**Student:** Free vinyltrimethylsilane is a product of the disproportionation of Cu(hfac)(vinyltrimethylsilane). You claim that adding it to the line protects the precursor. How much is enough?

**Lecturer:** Write X for hfac and L for the silane:

$$2\,\mathrm{CuXL(g)}\rightleftharpoons \mathrm{Cu(s)}+\mathrm{CuX_2(g)}+2\,\mathrm{L(g)}.$$

Take ideal gases held at fixed partial pressures and copper at unit activity. Let $a$, $b$ and $\ell$ be the pressures of CuXL, CuX₂ and L, each divided by $p^\circ=$ 100000 Pa. One reaction event changes the Gibbs energy by

$$\Delta g=g^\circ+k_BT\ln\frac{b\ell^2}{a^2},\qquad K=e^{-g^\circ/k_BT}.$$

Deposition is thermodynamically suppressed when $\Delta g>0$, which means

$$\ell>\ell^*=a\sqrt{K/b}.$$

**Student:** That is bookkeeping. Show me a copper atom obeying it.

**Lecturer:** Take one site at the end of a copper row. It is empty or filled, and one reaction event fills it. Let the added atom have the free energy of an atom in bulk copper. The two states then differ by $\Delta g$, and their Boltzmann weights are 1 and

$$w=e^{-\Delta g/k_BT}=\frac{Ka^2}{b\ell^2}=\left(\frac{\ell^*}{\ell}\right)^2.$$

The probability that the site is filled is

$$\theta=\frac{w}{1+w}=\frac{\ell^{*2}}{\ell^{*2}+\ell^2}.$$

It passes through 1/2 at $\ell=\ell^*$, where $\Delta g=0$. The two-state model and the general statement share one threshold.

**Student:** Numbers, please.

**Lecturer:** Let the line be at 340 K, with 20 Pa of CuXL and 1 Pa of CuX₂. For the model I assume $g^\circ=$ 0.29 eV per event. Then $K=$ 5.03 × 10⁻⁵, and the threshold ligand pressure is $p^\circ\ell^*=$ 44.8 Pa. Two ligand pressures, one on each side, give:

| $p(\mathrm{L})$ / Pa | $\Delta g$ / meV | $\theta$ |
|---:|---:|---:|
| 20 | −47.3 | 0.834 |
| 100 | 47.0 | 0.167 |

The sign of $\Delta g$ changes between the rows, and $\theta$ crosses 1/2 with it. These values belong to the model, because $g^\circ$ is assumed.

**Student:** But the second row still has some copper. You call that suppressed?

**Lecturer:** Suppressed means that no bulk deposit is favoured. Let the row grow by $n=0,1,2,\dots$ atoms, each costing the same $\Delta g$. The weights are $w^n$, and for $w<1$ the mean number of added atoms is

$$\langle n\rangle=\frac{\sum_n n\,w^n}{\sum_n w^n}=\frac{w}{1-w}=\frac{\ell^{*2}}{\ell^2-\ell^{*2}}.$$

At 100 Pa of ligand this is 0.252. For $w\ge1$ the sum of weights diverges, and no finite length is an equilibrium. The boundary is again $\ell=\ell^*$.

**Student:** Then I'll feed ligand and keep the line free of CuX₂. Even better?

**Lecturer:** Worse, by the same formula. At fixed $a$ and $\ell$, letting $b\to0$ sends $\ell^*\to\infty$ and $\theta\to1$. With no CuX₂ in the gas, no finite ligand pressure makes $\Delta g$ positive.

**Student:** So the ligand pressure means nothing until I know the CuX₂ pressure.

**Lecturer:** Yes, and the CuXL pressure too. Doubling $a$ doubles the ligand you need; multiplying $b$ by four halves it.

Compare the filling $\theta$ at CuX₂ pressures of 0.25, 1 and 4 Pa as the ligand pressure rises, with the line held at 340 K, CuXL at 20 Pa and $g^\circ$ at the assumed 0.29 eV. Each fourfold increase in CuX₂ shifts the whole curve to half the ligand pressure, so the crossing at $\theta=1/2$ moves from 89.7 to 44.8 to 22.4 Pa.

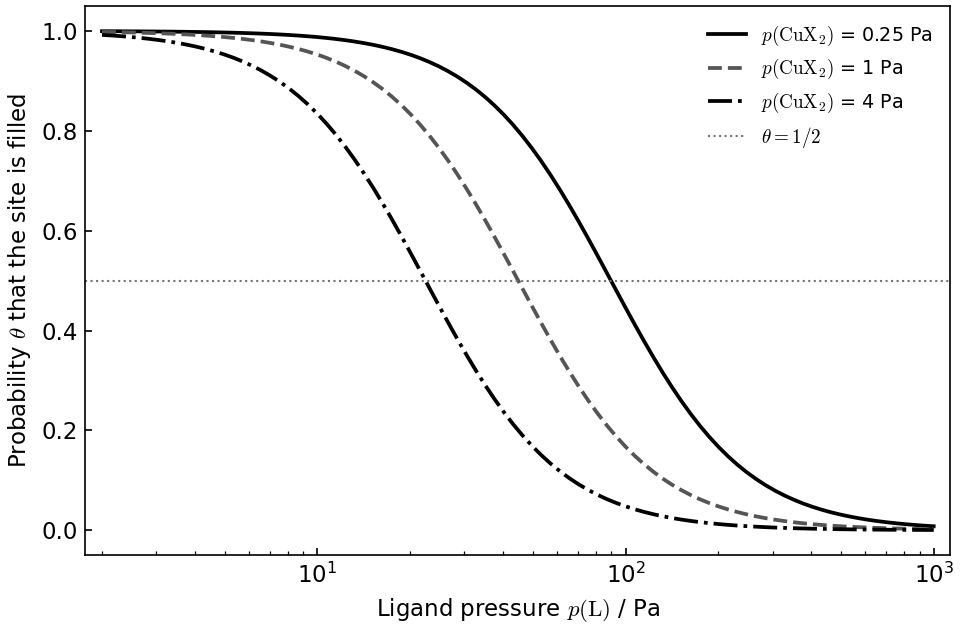

